\section*{A boron tail in parallel with an accumulation layer}

\textbf{Lecturer:} Take a SiGe p-channel fin and look at the piece between the channel and the heavily doped drain. Put $x=0$ at the channel end and $x=L$ at the drain end. Holes have two paths through this piece. One is the boron tail in the body of the fin, which gets richer towards the drain. The other is the accumulation layer that the gate induces at the fin surface. We want the resistance $R$ of the piece.

\textbf{Student:} What exactly is given about the two paths?

\textbf{Lecturer:} Each has a conductance times length, written $G$, in siemens metres. A slice of thickness $dx$ then has the conductance $G/dx$. The accumulation layer has a constant $G_a$. The tail has
\begin{equation}
G_b(x)=G_0\,e^{x/\lambda},
\label{tail}
\end{equation}
where $G_0$ is its value at the channel end and $\lambda>0$ is the length over which it grows by a factor $e$. The claim is
\begin{equation}
R=\frac{1}{G_a}\left\{L-\lambda\ln\frac{G_a+G_0e^{L/\lambda}}{G_a+G_0}\right\}.
\label{result}
\end{equation}

\textbf{Student:} I object before we start. The boron concentration has a gradient, so holes diffuse. Ohm's law with the electric field leaves that out.

\textbf{Lecturer:} So we don't use the electric field. Let $\varphi$ be the hole quasi-Fermi potential, with the sign convention that the hole current density is $-q\mu p\,d\varphi/dx$. Here $q$ is the elementary charge, $\mu$ the mobility and $p$ the hole density. In the drift-diffusion model with the Einstein relation, this expression contains drift and diffusion together. Define
\begin{equation}
e(x)=-\frac{d\varphi}{dx},\qquad V=\varphi(0)-\varphi(L),\qquad R=\frac{V}{I},
\label{defs}
\end{equation}
with the total current $I$ counted positive towards the drain. We take the small-current limit, so that $p$, and with it each $G$, keeps its equilibrium value.

\textbf{Student:} And on the source side, where holes run towards the channel?

\textbf{Lecturer:} Keep $x=0$ at the channel end there too. Then $I$ and $V$ both change sign, and $R$ stays the same.

\textbf{Student:} The model also says that the current is purely longitudinal. But the tail conducts better near the drain, so it should carry more of the current there. Holes must cross from the surface layer into the body. That's a transverse current.

\textbf{Lecturer:} It is, and the premise has to be read with care. What is purely longitudinal is the gradient of $\varphi$: the potential depends on $x$ and is the same over each cross-section. Holes may cross between the paths, but crossing costs no voltage. This is ideal local sharing. At each $x$ both paths see the same $e(x)$, so
\begin{equation}
I_a=G_a\,e,\qquad I_b=G_b\,e,\qquad I_a+I_b=I.
\label{share}
\end{equation}
The last equation also says that no holes are lost or generated along the way, so $I$ doesn't depend on $x$.

\subsection*{First derivation: slices in series}

\textbf{Lecturer:} Add the two currents in \eqref{share}. This gives $I=(G_a+G_b)\,e$, so a slice drops the voltage $e\,dx=I\,dx/(G_a+G_b)$. The slices carry the same total current, so their voltages add:
\begin{equation}
R=\int_0^L\frac{dx}{G_a+G_0e^{x/\lambda}}.
\label{integral}
\end{equation}

\textbf{Student:} Why not first find the resistance of each path over the full length, and then combine the two in parallel?

\textbf{Lecturer:} That describes two paths joined at their ends and insulated from each other in between. Each path would then carry the same current at every $x$. Equation \eqref{share} instead makes the ratio $I_b/I_a=G_b/G_a$ change with $x$. We'll compare the two networks later. For now, substitute $u=e^{x/\lambda}$, so that $dx=\lambda\,du/u$, and write $U=e^{L/\lambda}$:
\begin{equation}
R=\lambda\int_1^{U}\frac{du}{u\,(G_a+G_0u)}.
\label{sub}
\end{equation}
The integrand splits into partial fractions:
\begin{equation}
\frac{1}{u\,(G_a+G_0u)}=\frac{1}{G_a}\left[\frac1u-\frac{G_0}{G_a+G_0u}\right].
\label{fractions}
\end{equation}

\textbf{Student:} Let me check that. Over the common denominator the bracket has the numerator $G_a+G_0u-G_0u=G_a$, and this cancels the prefactor. Fine.

\textbf{Lecturer:} Both terms integrate to logarithms:
\begin{equation}
R=\frac{\lambda}{G_a}\left[\ln u-\ln(G_a+G_0u)\right]_1^{U}
=\frac{\lambda}{G_a}\left[\frac{L}{\lambda}-\ln\frac{G_a+G_0e^{L/\lambda}}{G_a+G_0}\right].
\label{done1}
\end{equation}
Multiply $\lambda$ into the bracket and you have \eqref{result}.

\textbf{Student:} The first term grows in proportion to $L$. Yet a longer piece adds material that conducts better and better. Shouldn't the resistance level off?

\textbf{Lecturer:} It does, because the logarithm grows as well. Take the factor $G_0e^{L/\lambda}$ out of its numerator and $G_0$ out of its denominator. The term $L$ cancels, and what remains is
\begin{equation}
R=\frac{\lambda}{G_a}\ln\frac{1+G_a/G_0}{1+(G_a/G_0)\,e^{-L/\lambda}}.
\label{compact}
\end{equation}
For $L\to\infty$ the denominator tends to 1, and $R$ tends to the finite value
\begin{equation}
R_\infty=\frac{\lambda}{G_a}\ln\left(1+\frac{G_a}{G_0}\right).
\label{infinite}
\end{equation}

\textbf{Student:} What if the gate induces no layer? Then $G_a=0$, and I'd be dividing by zero.

\textbf{Lecturer:} Take the limit in \eqref{compact}. To first order in $G_a$, the logarithm is $(G_a/G_0)(1-e^{-L/\lambda})$. The factor $G_a$ cancels, and
\begin{equation}
R_b=\frac{\lambda}{G_0}\left(1-e^{-L/\lambda}\right)
\label{tailonly}
\end{equation}
is left. It agrees with the integral of $1/G_b$, which is the resistance of the tail alone.

\textbf{Student:} One more test. Suppose I measure distance from the drain end, $y=L-x$. The tail then falls with $y$. Does the formula survive?

\textbf{Lecturer:} In your coordinate the tail is $G_Le^{-y/\lambda}$ with $G_L=G_0e^{L/\lambda}$. So put $-\lambda$ for $\lambda$ and $G_L$ for $G_0$ in \eqref{result}:
\begin{equation}
R=\frac1{G_a}\left\{L+\lambda\ln\frac{G_a+G_Le^{-L/\lambda}}{G_a+G_L}\right\}.
\label{reverse}
\end{equation}
Since $G_Le^{-L/\lambda}=G_0$, the fraction is the inverse of the one in \eqref{result}. The inversion changes the sign of the logarithm, and the two expressions agree.

\subsection*{Second derivation: a quantity that stays constant}

\textbf{Student:} I'd like a route that doesn't lean on that integral. If the series sum is set up wrongly, a second way of evaluating it won't show that.

\textbf{Lecturer:} Then follow the holes that cross from one path to the other. We start again from \eqref{share}, but we don't add up slices. Differentiate the two path currents. The constant $G_a$ gives one term. The tail gives two, because $dG_b/dx=G_b/\lambda$:
\begin{equation}
\frac{dI_a}{dx}=G_a\frac{de}{dx},\qquad
\frac{dI_b}{dx}=G_b\frac{de}{dx}+\frac{I_b}{\lambda}.
\label{balance}
\end{equation}
What one path loses the other gains, so the two derivatives add to zero:
\begin{equation}
(G_a+G_b)\frac{de}{dx}=-\frac{I_b}{\lambda}.
\label{sumzero}
\end{equation}
Because $G_a+G_b=I/e$, this is
\begin{equation}
\frac1e\frac{de}{dx}=-\frac{I_b}{\lambda I}.
\label{loge}
\end{equation}

\textbf{Student:} So the gradient gets weaker towards the drain, and its relative rate of decrease is larger where the tail has the larger share. But I want the voltage, and for that I'd have to solve for $e$ and integrate it.

\textbf{Lecturer:} You can avoid both steps. Divide the second equation of \eqref{balance} by $I_b=G_be$ and insert \eqref{loge}:
\begin{equation}
\frac{1}{I_b}\frac{dI_b}{dx}=\frac1\lambda-\frac{I_b}{\lambda I}=\frac{I_a}{\lambda I}.
\label{logib}
\end{equation}
Now look at the right-hand side. The current in the accumulation layer is $I_a=G_ae$, and $G_a$ is constant. So the layer acts as a built-in meter for the gradient:
\begin{equation}
-\frac{d\varphi}{dx}=e=\frac{\lambda I}{G_a}\,\frac{d}{dx}\ln\frac{I_b}{I}.
\label{meter}
\end{equation}

\textbf{Student:} Both sides are derivatives.

\textbf{Lecturer:} Yes. Bring them to one side, and you find that the combination
\begin{equation}
C=\varphi(x)+\frac{\lambda I}{G_a}\ln\frac{I_b(x)}{I}
\label{invariant}
\end{equation}
has zero derivative. It has the same value at every $x$. Equate its values at the two ends:
\begin{equation}
V=\varphi(0)-\varphi(L)=\frac{\lambda I}{G_a}\ln\frac{I_b(L)}{I_b(0)}.
\label{ends}
\end{equation}
The resistance depends on how much of the current the tail carries at each end. By \eqref{share} its share is
\begin{equation}
\frac{I_b(x)}{I}=\frac{G_0e^{x/\lambda}}{G_a+G_0e^{x/\lambda}}.
\label{fraction}
\end{equation}
Put the shares at $x=L$ and $x=0$ into \eqref{ends} and divide by $I$:
\begin{equation}
R=\frac{\lambda}{G_a}\ln\left[e^{L/\lambda}\,\frac{G_a+G_0}{G_a+G_0e^{L/\lambda}}\right].
\label{done2}
\end{equation}
The logarithm of the first factor is $L/\lambda$. The second factor is the inverse of the fraction in \eqref{result}. So we arrive at \eqref{result} again.

\textbf{Student:} Does this route tell me anything that the first one hides?

\textbf{Lecturer:} It tells you where the holes cross. Multiply \eqref{logib} by $I_b$:
\begin{equation}
\frac{dI_b}{dx}=\frac{I_aI_b}{\lambda I}.
\label{cross}
\end{equation}
The sum $I_a+I_b$ is fixed, so the product is largest when the two currents are equal. The crossing current per unit length then reaches $I/(4\lambda)$. Equal currents mean $G_b=G_a$, which gives the position
\begin{equation}
x_c=\lambda\ln\frac{G_a}{G_0}.
\label{xc}
\end{equation}
This point lies inside the piece if $G_0<G_a<G_0e^{L/\lambda}$.

\subsection*{A fin with numbers}

\textbf{Student:} Can we put numbers in? I want to see whether sharing changes the answer.

\textbf{Lecturer:} Let's take a model fin of width $W=$ 6 nm and height $H=$ 45 nm, with $L=$ 10 nm. The electrical parameters are assumed, so the results belong to the model and not to a particular SiGe alloy. We assume a tail with $\lambda=$ 3 nm and an active boron concentration of $N_0=$ 5 × 10¹⁸ cm$^{-3}$ at the channel end. Every active boron atom supplies one hole. The assumed hole mobilities are $\mu_b=$ 60 cm$^2$/(V\,s) in the tail and $\mu_a=$ 100 cm$^2$/(V\,s) in the accumulation layer. The layer covers the top and both sidewalls, with an assumed sheet density $p_s=$ 5 × 10¹² cm$^{-2}$.

\textbf{Student:} The layer and the tail overlap in space. Do we count some holes twice?

\textbf{Lecturer:} No, because $p_s$ counts the holes in excess of the boron concentration. With both mobilities constant,
\begin{equation}
G_0=q\mu_bN_0WH,\qquad G_a=q\mu_ap_s(2H+W).
\label{geometry}
\end{equation}
These are $G_0=$ 0.00130 S\,nm and $G_a=$ 0.00769 S\,nm. Equation \eqref{result} then gives $R=$ 680 $\Omega$. For an endless tail, \eqref{infinite} gives 755 $\Omega$.

\textbf{Student:} And the second route?

\textbf{Lecturer:} The tail carries the fraction 0.144 of the current at the channel end and 0.825 at the drain end. Equation \eqref{ends} turns these two fractions into 680 $\Omega$. The currents are equal at $x_c=$ 5.34 nm, which is inside the piece.

\textbf{Student:} Now my two insulated paths. The layer alone has $R_a=L/G_a=$ 1300 $\Omega$, and by \eqref{tailonly} the tail alone has 2230 $\Omega$. In parallel they make 821 $\Omega$. That's more than your $R$. Is it an accident of the numbers?

\textbf{Lecturer:} No. Compare the heat. Let the insulated paths carry constant currents $a$ and $b$ with $a+b=I$. In each slice,
\begin{equation}
\frac{a^2}{G_a}+\frac{b^2}{G_b}-\frac{I^2}{G_a+G_b}
=\frac{(aG_b-bG_a)^2}{G_aG_b(G_a+G_b)}\ge0.
\label{heat}
\end{equation}
The first two terms are the heat per unit length in the insulated paths, and the third is the heat with local sharing. Integrated over the piece, these heats are $I^2$ times the respective resistances. The difference vanishes at every $x$ if $aG_b(x)=bG_a$ throughout. With constant $a$ and $b$ and a varying $G_b$, that requires $a=b=0$, and then no current flows. So for any $L>0$ the insulated paths have the larger resistance.

The two resistances separate as the piece gets longer: with local sharing $R$ levels off at $R_\infty$, while the insulated paths go on rising well above it. Both are plotted against $L$, with $\lambda=$ 3 nm, $G_0=$ 0.00130 S\,nm and $G_a=$ 0.00769 S\,nm held fixed.

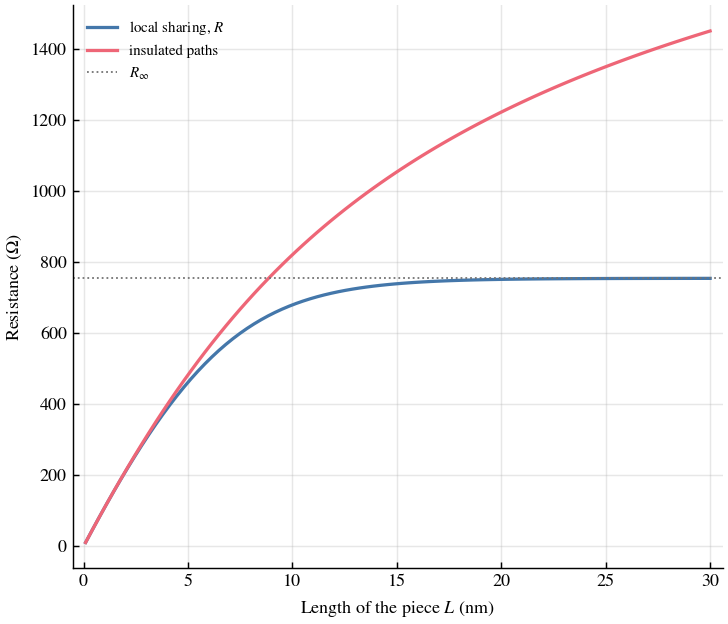

\subsection*{What each route assumes}

\textbf{Student:} Then let's separate the premises. What do both routes need?

\textbf{Lecturer:} Both need four things. The quasi-Fermi potential is uniform over each cross-section, so that crossing is free. The total current is the same at every $x$. The conductances don't depend on the current. And to reach \eqref{result}, $G_a$ must be constant and the tail must follow \eqref{tail} over the whole length.

\textbf{Student:} And the first route by itself?

\textbf{Lecturer:} Up to the integral, it needs nothing but the total $G(x)=G_a+G_b$. It doesn't ask which path carries which part. For any positive, continuous $G(x)$, the same argument gives
\begin{equation}
R=\int_0^L\frac{dx}{G(x)}.
\label{general}
\end{equation}
The constant layer and the exponential tail enter at the substitution and the partial fractions. The case $G_0=0$ is allowed, and it gives $R=L/G_a$ directly.

\textbf{Student:} The second route takes $\ln I_b$, so it can't start from $G_0=0$.

\textbf{Lecturer:} Right. It needs two distinct paths, both with positive conductance, and a tail that can be differentiated. It uses the constant $G_a$ from the start, in \eqref{balance}, and once more when the layer serves as the meter. The exponential enters through the constant $\lambda$.

\textbf{Student:} Suppose the tail isn't exponential. Where does the second route stop?

\textbf{Lecturer:} Define a local length by $1/\lambda(x)=d\ln G_b/dx$, and let it be finite and nonzero. Every step up to \eqref{meter} is local, so \eqref{meter} still holds with $\lambda(x)$. But the factor in front of the derivative now varies, and \eqref{invariant} is no longer constant. You would have to integrate \eqref{meter} along the piece, and the currents at the two ends would no longer fix the voltage by themselves.

\textbf{Student:} So the first route rests on adding voltages along $x$, and the second on the balance of current between the paths.

\textbf{Lecturer:} Yes. The first then needs an antiderivative of $1/G$. The second replaces it by a conserved combination of potential and tail current, evaluated at the two ends.